**Thermal resistance and final bond line of a filled paste under a die**

A heat-conducting paste between a die and a heat spreader adds a resistance that depends on its conductivity and on the thickness to which it can be squeezed. Both depend on the filler loading. The derivation below finds the resistance, then the thickness, and then the loading that makes the resistance smallest.

**1. Premises and conventions**

The die and the spreader are modelled as two rigid, flat, parallel discs of radius r. The gap between them, the bond line thickness, is h, with h ≪ r. R denotes thermal resistance times area, in m² K/W.

Heat: the flow is steady and normal to the discs, with uniform flux q and no heat source in the paste. The paste has uniform conductivity k. At the two faces the temperature jumps by q R₁ and q R₂, where the contact resistances R₁ and R₂ depend neither on h, nor on pressure, nor on loading.

Flow: the paste is incompressible, keeps a uniform composition and does not slip on the discs. It shears where the magnitude of the shear stress exceeds the yield stress τ_y, and in the direction of that stress. Inertia, gravity and normal stresses other than the pressure p are left out, and p is uniform across the gap. The paste fills the gap out to the rim, where the gauge pressure is zero. A constant force F presses the discs together, and P = F/(πr²) is the mean gauge pressure. The final gap is larger than the filler particles, so that no particle props the discs apart.

**2. Resistance at a given thickness**

Without heat sources, q is the same at every depth. Fourier's law gives a temperature gradient of magnitude q/k, so the drop across the paste is qh/k. Adding the two jumps gives

ΔT = qh/k + qR₁ + qR₂.

Division by q gives

R = h/k + R₁ + R₂.  (1)

For one composition, a plot of R against h is therefore a straight line with slope 1/k and intercept R₁ + R₂. Two thicknesses h_a and h_b yield k = (h_b − h_a)/(R_b − R_a). The intercept gives the sum of the contact resistances, but not how it divides between the faces.

**3. Shear stress in the gap**

Let s be the distance from the axis and z the height above the midplane. The radial force balance on a thin layer of paste is

∂τ/∂z = dp/ds.

By mirror symmetry τ = 0 at z = 0, so τ = z dp/ds. The magnitude is largest at the discs, z = ±h/2:

|τ_wall| = (h/2) |dp/ds|.  (2)

**4. When the paste moves and when it rests**

Suppose the discs are approaching. The paste displaced inside a cylinder of radius s must leave through its side. With no slip at the discs, this outflow requires shear, so |τ_wall| > τ_y at every s > 0. The outward velocity falls towards the discs, so the pressure falls towards the rim. Equation (2) then gives −dp/ds > 2τ_y/h. Integration inward from the rim, where p = 0, gives

p(s) > 2τ_y (r − s)/h for 0 ≤ s < r.

Suppose instead that the paste is at rest. Then |τ_wall| ≤ τ_y everywhere, and the same integration gives

p(s) ≤ 2τ_y (r − s)/h.

Both cases need the mean of the limiting pressure over the disc:

(1/πr²) ∫₀ʳ [2τ_y (r − s)/h] 2πs ds = (4τ_y/(h r²)) (r³/2 − r³/3) = 2rτ_y/(3h).

Motion thus implies P > 2rτ_y/(3h), and rest implies P ≤ 2rτ_y/(3h). Since the paste either moves or rests, the discs approach if and only if h is larger than

h_f = 2rτ_y/(3P).  (3)

Let the gap start above h_f, and let the closing speed depend continuously on h. The gap shrinks as long as it exceeds h_f. It cannot settle at a larger value, because the speed there is still positive. It cannot pass below h_f, because motion ceases there. Hence h_f is the final bond line thickness.

Inserting (3) into (1) gives

R = 2rτ_y/(3Pk) + R₁ + R₂.  (4)

For one composition, R is linear in 1/P. Its intercept at 1/P → 0 is again R₁ + R₂.

**5. General condition for the best loading**

Let φ be the volume fraction of filler, and let k(φ) and τ_y(φ) be positive and differentiable. With r, P, R₁ and R₂ fixed, (4) gives

dR/dφ = [2rτ_y/(3Pk)] × [d(ln τ_y)/dφ − d(ln k)/dφ].  (5)

Thus R falls while the relative growth of k exceeds that of τ_y, and it rises when the order is reversed. That both quantities increase with φ does not by itself produce a minimum. A minimum at an intermediate loading requires the two relative growth rates to cross, with k growing faster below the crossing and τ_y faster above it.

**6. A model with a minimum**

For the conductivity, take Maxwell's mixture formula for separated spheres in perfect thermal contact with a matrix of conductivity k_m:

k = k_m [k_p + 2k_m + 2φ(k_p − k_m)] / [k_p + 2k_m − φ(k_p − k_m)],

where k_p is the particle conductivity. The model assumes this form at all loadings considered and takes the limit k_p/k_m → ∞:

k = k_m (1 + 2φ)/(1 − φ).  (6)

For the yield stress, the model assumes

τ_y = τ₀ (1 − φ/φ_m)^(−n), 0 ≤ φ < φ_m < 1, n > 0.  (7)

Here τ₀ is the yield stress of the unfilled matrix, and φ_m is the loading at which the modelled yield stress diverges. The logarithmic derivatives are

d(ln k)/dφ = 2/(1 + 2φ) + 1/(1 − φ) = 3/[(1 − φ)(1 + 2φ)],

d(ln τ_y)/dφ = n/(φ_m − φ).

Their difference, which sets the sign of dR/dφ, is

Q(φ)/[(1 − φ)(1 + 2φ)(φ_m − φ)], with Q(φ) = n(1 − φ)(1 + 2φ) − 3(φ_m − φ).

The denominator is positive, so the sign is that of Q. At the ends of the range,

Q(0) = n − 3φ_m and Q(φ_m) = n(1 − φ_m)(1 + 2φ_m) > 0.

If n < 3φ_m, then Q changes from negative to positive. A quadratic with opposite signs at the two ends has one root between them. R falls up to that root and rises beyond it, so the root is the minimum over the whole range. Setting Q = 0 gives

2nφ² − (n + 3)φ + 3φ_m − n = 0.

Because the coefficient of φ² in Q is −2n, Q changes from negative to positive at the smaller root:

φ* = {n + 3 − √[(n + 3)² − 8n(3φ_m − n)]}/(4n).  (8)

If n ≥ 3φ_m, then Q(0) ≥ 0. Since Q is concave, it lies on or above the chord joining its end values, which is positive for φ > 0. R then rises from zero loading onward, and filler brings no benefit in this model.

**7. Reading a series of different loadings**

The line in section 2 belongs to one composition. If h changes because φ changes, differentiation of (1) gives

dR/dh = 1/k − (h/k²)(dk/dφ)/(dh/dφ).

Both derivatives on the right are positive in the model, so the slope is smaller than 1/k. At φ* it is zero. Data for k should therefore come from one composition pressed to several thicknesses.

**8. Illustration: silver-filled paste under a SiC die**

Consider a model paste with silver spheres under a circular SiC die. The operating conditions are r = 5 mm, P = 50 kPa and q = 50 W/cm². The assumed paste parameters are k_m = 0.2 W/(m K), τ₀ = 150 Pa, φ_m = 0.64, n = 0.5 and a particle diameter of 2 µm. The assumed contact resistances are R₁ = 2 mm² K/W and R₂ = 3 mm² K/W.

Here n < 3φ_m, so a minimum exists. Equation (8) gives φ* = 0.468. Equation (7) then gives τ_y = 290 Pa, equation (3) gives h_f = 19.3 µm, and equation (6) gives k = 0.729 W/(m K).

The table compares this loading with the unfilled matrix and with a higher loading.

| φ | h_f (µm) | k (W/(m K)) | h_f/k (mm² K/W) | R (mm² K/W) |
|---|---|---|---|---|
| 0 | 10.0 | 0.200 | 50.0 | 55.0 |
| 0.468 | 19.3 | 0.729 | 26.5 | 31.5 |
| 0.60 | 40.0 | 1.10 | 36.4 | 41.4 |

All three gaps exceed the particle diameter and are less than one hundredth of the die radius, as the premises require.

At the stated flux, the temperature drop is 15.8 K at φ* and 20.7 K at the higher loading. The more heavily filled model paste conducts better, yet it leaves the die hotter for the same spreader temperature, because its bond line grows by a larger factor than its conductivity.

The plot below shows R at the final bond line against φ, with r = 5 mm, P = 50 kPa and the other parameters of the model paste held fixed. R falls from its value for the unfilled matrix to the minimum at φ* = 0.468, then rises more and more steeply as φ approaches φ_m.

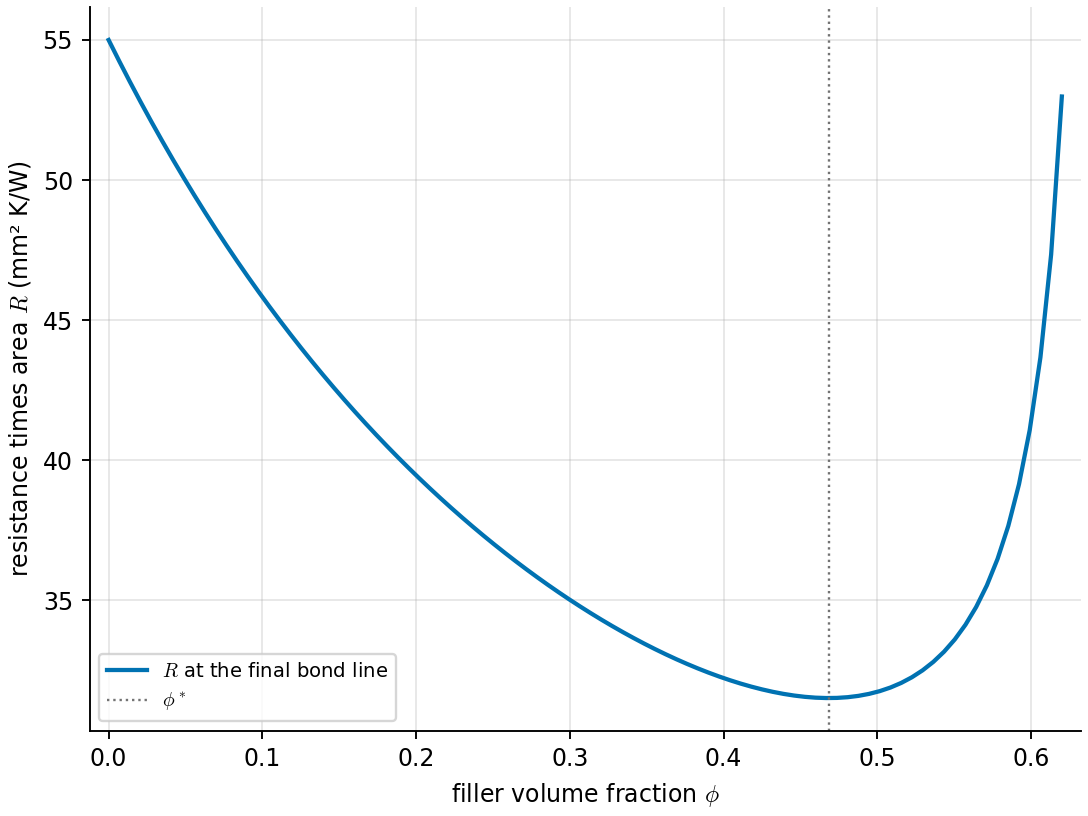

